\section*{Threshold shift of an undoped gate-all-around wire under strain}

\subsection*{Conventions and premises}

The channel is a long, undoped semiconductor cylinder of radius $R$, surrounded by an oxide of thickness $t$ and a metal gate at voltage $V_G$. The n-type source and drain are grounded, and the channel electrons are in equilibrium with them at Fermi level $E_F$ and temperature $T$. The elementary charge is $q>0$, energies are electron energies, and tension counts as positive. For any quantity, $\Delta X=X^{\mathrm{str}}-X^{0}$ is the strained value minus the unstrained one. The following premises hold throughout.

\begin{enumerate}
\item The strain is uniform. Electrons occupy parabolic three-dimensional valleys with Boltzmann statistics, without subband quantisation. Hole charge is omitted.
\item The oxide and its interfaces carry no charge and no dipole layer, so the local vacuum level $E_{\mathrm{vac}}$ is continuous.
\item The conduction edge $E_c$ is the bottom of the lowest valley, and the electron affinity is $\chi=E_{\mathrm{vac}}-E_c$. Band shifts are measured relative to the local vacuum level, so $\Delta E_c=-\Delta\chi$.
\item The gate work function $\Phi_m$, an energy, is unchanged by strain.
\item The threshold voltage $V_{\mathrm{th}}$ is the gate voltage at which the electron density, averaged over the cross-section, reaches a fixed value $n_{\mathrm{th}}$.
\end{enumerate}

\subsection*{Problem 1. Electron density of a band with split valleys}

Valley $i$ has its minimum at $E_i$, and $m_i$ is the geometric mean of its three principal masses. Write the electron density in terms of $E_c-E_F$ and identify the effective density of states $N_c$.

\paragraph{Solution.}
A constant-energy ellipsoid of valley $i$ encloses the same volume in wave-vector space as the sphere of an isotropic valley of mass $m_i$. The density of states per unit volume, spin included, is therefore
\begin{equation}
g_i(E)=\frac{1}{2\pi^2}\left(\frac{2m_i}{\hbar^2}\right)^{3/2}\sqrt{E-E_i},\qquad E\ge E_i .
\end{equation}
Multiply by $e^{-(E-E_F)/kT}$ and integrate, using $\int_0^\infty\sqrt{y}\,e^{-y}\,dy=\sqrt{\pi}/2$:
\begin{equation}\label{eq:valley}
n_i=N_i\,e^{-(E_i-E_F)/kT},\qquad N_i=2\left(\frac{m_ikT}{2\pi\hbar^2}\right)^{3/2}.
\end{equation}
Summing over the valleys and factoring out the exponential of the lowest one gives
\begin{equation}\label{eq:density}
n=N_c\,e^{-(E_c-E_F)/kT},\qquad N_c=\sum_i N_i\,e^{-(E_i-E_c)/kT}.
\end{equation}
A valley above the edge enters $N_c$ with a Boltzmann weight below one. Strain can thus change $N_c$ by splitting the valleys, even at fixed masses.

\subsection*{Problem 2. Threshold under ideal gate control}

Ideal gate control means that no potential drops across the oxide or within the channel cross-section, and that source and drain do not influence the channel potential. Find $V_{\mathrm{th}}$ and its change under strain.

\paragraph{Solution.}
The Fermi level of the gate lies at $E_F-qV_G$, and the vacuum level at its surface lies $\Phi_m$ higher. Under ideal control the channel has this same vacuum level, and its conduction edge lies $\chi$ below it:
\begin{equation}\label{eq:align}
E_c-E_F=\Phi_m-\chi-qV_G .
\end{equation}
Insert this in \eqref{eq:density} and set $n=n_{\mathrm{th}}$:
\begin{equation}\label{eq:vth}
qV_{\mathrm{th}}=\Phi_m-\chi+kT\ln\frac{n_{\mathrm{th}}}{N_c}.
\end{equation}
Subtract the unstrained from the strained form. The fixed quantities $\Phi_m$ and $n_{\mathrm{th}}$ cancel, and $-\Delta\chi=\Delta E_c$, so
\begin{equation}\label{eq:shift}
\boxed{\;q\,\Delta V_{\mathrm{th}}=\Delta E_c-kT\ln\frac{N_c^{\mathrm{str}}}{N_c^{0}}\;}
\end{equation}
A lower edge reduces the threshold. A smaller $N_c$ raises it, because the Fermi level must come closer to the edge to supply the same density.

Equations \eqref{eq:density}, \eqref{eq:align} and \eqref{eq:vth} combine to $n=n_{\mathrm{th}}\,e^{q(V_G-V_{\mathrm{th}})/kT}$. At fixed gate voltage, strain therefore multiplies the density by
\begin{equation}\label{eq:gain}
\frac{n^{\mathrm{str}}}{n^{0}}=e^{-q\Delta V_{\mathrm{th}}/kT}.
\end{equation}

\subsection*{Problem 3. Absence of a band-gap term}

Rewrite the threshold in terms of the intrinsic density $n_{\mathrm{int}}$ and the work function $\Phi_{\mathrm{int}}$ of the intrinsic semiconductor. Both depend on the gap $E_g=E_c-E_v$. Decide whether a term in $\Delta E_g$ must be added to \eqref{eq:shift}.

\paragraph{Solution.}
With the valence-band effective density of states $N_v$, the hole density is $p=N_v\,e^{-(E_F-E_v)/kT}$. The condition $n=p$ defines the intrinsic level $E_{\mathrm{int}}$ and gives
\begin{equation}\label{eq:intrinsic}
\begin{aligned}
n_{\mathrm{int}}&=\sqrt{N_cN_v}\;e^{-E_g/2kT},\\
\Phi_{\mathrm{int}}&=E_{\mathrm{vac}}-E_{\mathrm{int}}=\chi+\frac{E_g}{2}+\frac{kT}{2}\ln\frac{N_c}{N_v}.
\end{aligned}
\end{equation}
Since $n=n_{\mathrm{int}}\,e^{(E_F-E_{\mathrm{int}})/kT}$ and $E_{\mathrm{int}}-E_F=\Phi_m-\Phi_{\mathrm{int}}-qV_G$, the threshold is
\begin{equation}
qV_{\mathrm{th}}=\Phi_m-\Phi_{\mathrm{int}}+kT\ln\frac{n_{\mathrm{th}}}{n_{\mathrm{int}}}.
\end{equation}
By \eqref{eq:intrinsic}, the term $-\Phi_{\mathrm{int}}$ contains $-E_g/2$ and the logarithm contains $+E_g/2$. These cancel, as do the two terms in $N_v$, and \eqref{eq:vth} is recovered.

No separate gap term is to be added. The part of a gap change that moves the conduction edge is already counted in $\Delta E_c$, and a shift of $E_v$ at fixed $\chi$ leaves $V_{\mathrm{th}}$ unchanged. The cancellation rests on fixing $n_{\mathrm{th}}$: a criterion that fixed $n_{\mathrm{th}}/n_{\mathrm{int}}$ would give the shift $-\Delta\Phi_{\mathrm{int}}/q$, which contains $-\Delta E_g/2q$.

\subsection*{Problem 4. The charge of the channel electrons}

Now admit the potential drops caused by the electrons themselves. The channel and oxide have permittivities $\epsilon_{\mathrm{ch}}$ and $\epsilon_{\mathrm{ox}}$; these, $R$ and $t$ are taken as unchanged by strain. Find the threshold and show that \eqref{eq:shift} still holds.

\paragraph{Solution.}
Let $\varphi(r)$ be the electrostatic potential relative to the axis, in units of $kT/q$, and let $n_a$ be the density on the axis. Then $n=n_ae^{\varphi}$, and Poisson's equation for the long cylinder reads
\begin{equation}
\frac{1}{r}\frac{d}{dr}\left(r\frac{d\varphi}{dr}\right)=8b\,e^{\varphi},\qquad b=\frac{q^2n_a}{8\epsilon_{\mathrm{ch}}kT}.
\end{equation}
The function $\varphi=-2\ln(1-br^2)$ vanishes with zero slope on the axis and makes both sides equal to $8b/(1-br^2)^2$, so it is the solution for $bR^2<1$. The mean density is
\begin{equation}
\bar n=\frac{2}{R^2}\int_0^R\frac{n_a\,r\,dr}{(1-br^2)^2}=\frac{n_a}{1-bR^2}.
\end{equation}
The density at the surface follows as
\begin{equation}
n(R)=\bar n\,(1+s),\qquad s=\frac{bR^2}{1-bR^2}=\frac{q^2\bar nR^2}{8\epsilon_{\mathrm{ch}}kT}.
\end{equation}
The channel holds the charge $-q\pi R^2\bar n$ per unit length. By Gauss's law the gate potential exceeds the surface potential by
\begin{equation}
V_{\mathrm{ox}}=\frac{q\bar nR^2}{2\epsilon_{\mathrm{ox}}}\ln\left(1+\frac{t}{R}\right).
\end{equation}
At the surface, \eqref{eq:align} therefore holds with $V_G$ replaced by $V_G-V_{\mathrm{ox}}$. Applying \eqref{eq:density} there and setting $\bar n=n_{\mathrm{th}}$ gives
\begin{equation}\label{eq:charge}
\begin{aligned}
qV_{\mathrm{th}}&=\Phi_m-\chi+kT\ln\frac{n_{\mathrm{th}}}{N_c}+qV_Q,\\
V_Q&=\frac{kT}{q}\ln(1+s)+V_{\mathrm{ox}}.
\end{aligned}
\end{equation}
The added voltage $V_Q$ is determined by $n_{\mathrm{th}}$, $T$, the dimensions and the permittivities. It is the same with and without strain and cancels from the difference, which is again \eqref{eq:shift}.

\subsection*{Problem 5. Valley shifts under axial tension}

A cubic crystal forms a wire along $x=[100]$ and carries a uniaxial stress $\sigma\ge0$, with no lateral stress. Use linear elasticity with stiffnesses $C_{11}>C_{12}>0$. Assume a model conduction band of six equivalent valleys, one pair along each cubic axis $j=x,y,z$, with masses independent of strain. In terms of the strain tensor $u$, the pair $j$ shifts relative to vacuum by
\begin{equation}\label{eq:defpot}
\Delta E_j=\Xi_d\operatorname{tr}u+\Xi_u\,u_{jj},
\end{equation}
with assumed deformation potentials $\Xi_d$ and $\Xi_u>0$. Find $\Delta E_c$ and the valley splitting.

\paragraph{Solution.}
No shear stress acts in the cubic axes, so the shear strains vanish. With $u_{xx}=u_\parallel$ and $u_{yy}=u_{zz}=u_\perp$, Hooke's law reads
\begin{equation}
\sigma=C_{11}u_\parallel+2C_{12}u_\perp,\qquad 0=C_{12}u_\parallel+(C_{11}+C_{12})u_\perp .
\end{equation}
Subtracting the second equation from the first, and adding twice the second to the first, gives
\begin{equation}
u_\parallel-u_\perp=\frac{\sigma}{C_{11}-C_{12}},\qquad \operatorname{tr}u=u_\parallel+2u_\perp=\frac{\sigma}{C_{11}+2C_{12}}.
\end{equation}
Hence
\begin{equation}\label{eq:strain}
u_\parallel=\frac{(C_{11}+C_{12})\,\sigma}{D},\qquad u_\perp=-\frac{C_{12}\,\sigma}{D},
\end{equation}
where $D=(C_{11}-C_{12})(C_{11}+2C_{12})$. Under tension $u_\parallel>u_\perp$, so by \eqref{eq:defpot} the four transverse valleys form the edge, and the two axial valleys lie higher by a splitting $\delta$:
\begin{equation}\label{eq:AB}
\begin{aligned}
\Delta E_c&=A\sigma, & A&=\frac{\Xi_d(C_{11}-C_{12})-\Xi_uC_{12}}{D},\\
\delta&=B\sigma, & B&=\frac{\Xi_u}{C_{11}-C_{12}}.
\end{aligned}
\end{equation}

\subsection*{Problem 6. Threshold shift as a function of stress}

For the model of Problem 5, find $\Delta V_{\mathrm{th}}(\sigma)$, bound its density-of-states term, and determine when the shift has a maximum.

\paragraph{Solution.}
All six valleys have the same $N_i=N_1$. Equation \eqref{eq:density} gives $N_c^0=6N_1$ and $N_c^{\mathrm{str}}=N_1(4+2e^{-\delta/kT})$, so \eqref{eq:shift} becomes
\begin{equation}\label{eq:model}
q\,\Delta V_{\mathrm{th}}=A\sigma+kT\ln\frac{3}{2+e^{-B\sigma/kT}}.
\end{equation}
The masses have cancelled. The second term rises from zero at $\sigma=0$ towards the bound $kT\ln(3/2)$, which corresponds to four occupied valleys in place of six. Differentiation gives
\begin{equation}\label{eq:slope}
q\,\frac{d\,\Delta V_{\mathrm{th}}}{d\sigma}=A+Bf,\qquad f=\frac{1}{1+2e^{B\sigma/kT}},
\end{equation}
where, by \eqref{eq:valley}, $f$ is the fraction of electrons in the axial pair. The slope is thus the occupation-weighted mean of the valley shifts per unit stress. At zero stress $f=1/3$, and the right side of the slope equation equals
\begin{equation}
A+\frac{B}{3}=\frac{\Xi_d+\Xi_u/3}{C_{11}+2C_{12}}.
\end{equation}
As the stress grows, $f$ falls monotonically towards zero and $A+Bf$ falls towards $A$. If $-B/3<A<0$, the slope changes sign once, at $f=-A/B$, and the shift has its maximum at
\begin{equation}\label{eq:max}
\sigma_*=\frac{kT}{B}\ln\left(-\frac{A+B}{2A}\right).
\end{equation}

\subsection*{Problem 7. An undoped silicon wire under tension}

A silicon gate-all-around wire along $[100]$ carries an axial tension of $2$ GPa at $300$ K. Use the compiled values $C_{11}=165.64$ GPa and $C_{12}=63.94$ GPa (Oses 2018) and the static dielectric constant $11.7$ (Ioffe Institute).

Describe the conduction band by the model of Problem 5, with these assumed parameters: $\Xi_d=1$ eV, $\Xi_u=9$ eV, an unstrained affinity of $4$ eV, and longitudinal and transverse masses of $0.9$ and $0.2$ free-electron masses. For the device assume $\Phi_m=4.5$ eV, $n_{\mathrm{th}}=1.0 \times 10^{17}$ cm$^{-3}$, $R=10$ nm, $t=1$ nm and an oxide dielectric constant of $4$. The energies and voltages that follow are those of this model.

Find (a) the strains and valley shifts, (b) the threshold shift, (c) the thresholds themselves, and (d) how the sign of the shift depends on the stress and on $\Xi_d$.

\paragraph{Solution.}
(a) Equation \eqref{eq:strain} gives $u_\parallel=1.54\,\%$ and $u_\perp=-0.428\,\%$, with $\operatorname{tr}u=0.681\,\%$. For the transverse valleys, the $\Xi_d$ term of \eqref{eq:defpot} is $6.81$ meV and the $\Xi_u$ term is $-38.6$ meV. Thus
\begin{equation}
\Delta E_c=-31.7\ \mathrm{meV},\qquad \delta=177\ \mathrm{meV}.
\end{equation}

(b) With $kT=25.85$ meV, the splitting is $6.85\,kT$. The axial pair keeps $0.053\,\%$ of the electrons, and $N_c^{\mathrm{str}}/N_c^0=0.6670$. The density-of-states term in \eqref{eq:model} is $10.47$ meV, against its bound of $10.48$ meV. The threshold shift is
\begin{equation}
\boxed{\;\Delta V_{\mathrm{th}}=(-31.7+10.5)\ \mathrm{mV}=-21.3\ \mathrm{mV}\;}
\end{equation}
The loss of two valleys cancels $33\,\%$ of the edge shift. By \eqref{eq:gain}, the electron density at fixed gate voltage under ideal control rises by a factor of $2.28$. The band gap has not entered the calculation.

(c) The geometric-mean mass is $0.330$ free-electron masses. Equation \eqref{eq:charge} has $s=0.0748$ and $V_{\mathrm{ox}}=2.16$ mV, so $V_Q=4.02$ mV in both states. Equations \eqref{eq:density}, \eqref{eq:vth} and \eqref{eq:charge} then give the following values.

\begin{center}
\begin{tabular}{lcc}
\hline
 & unstrained & strained\\
\hline
$N_c$ (cm$^{-3}$) & $2.86 \times 10^{19}$ & $1.91 \times 10^{19}$\\
$(E_c-E_F)/kT$ at threshold, ideal control & $5.65$ & $5.25$\\
$V_{\mathrm{th}}$, ideal control (mV) & $353.8$ & $332.5$\\
$V_{\mathrm{th}}$, with channel charge (mV) & $357.8$ & $336.6$\\
\hline
\end{tabular}
\end{center}

In both threshold rows the difference is the shift found in (b).

(d) Equation \eqref{eq:AB} gives $A=-15.9$ meV/GPa and $B=88.5$ meV/GPa, which satisfy $-B/3<A<0$. By \eqref{eq:slope} the threshold first rises, at $13.6$ mV/GPa, although the conduction edge falls. By \eqref{eq:max} the shift peaks at $\sigma_*=0.242$ GPa, where it is $1.54$ mV, and it decreases at higher stress.

Why does the threshold first rise and then fall, when the conduction edge falls throughout? The figure shows the two terms of \eqref{eq:model}, divided by $q$, and their sum against the tension, at $T=300$ K, $\Xi_d=1$ eV and $\Xi_u=9$ eV. The density-of-states term wins at small stress but saturates at 10.5 mV as the axial valleys empty, so the total shift passes through its maximum, turns negative and finally runs parallel to the edge term.

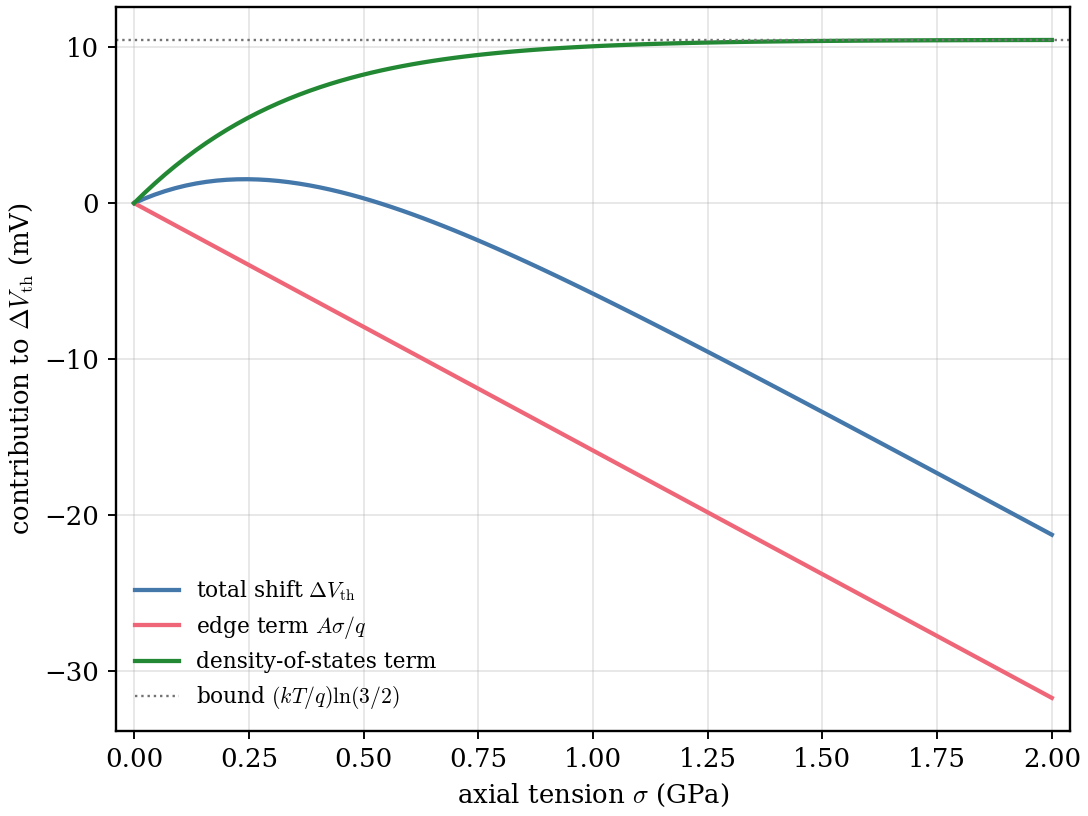

The potential $\Xi_d$ moves all valleys together and leaves $N_c$ unchanged, so $q\,\partial\Delta V_{\mathrm{th}}/\partial\Xi_d=\operatorname{tr}u$. At $2$ GPa, each additional electronvolt of $\Xi_d$ adds $6.81$ mV to the shift. With the other parameters fixed, this tension lowers the threshold of the model wire for $\Xi_d<4.12$ eV and raises it for larger $\Xi_d$.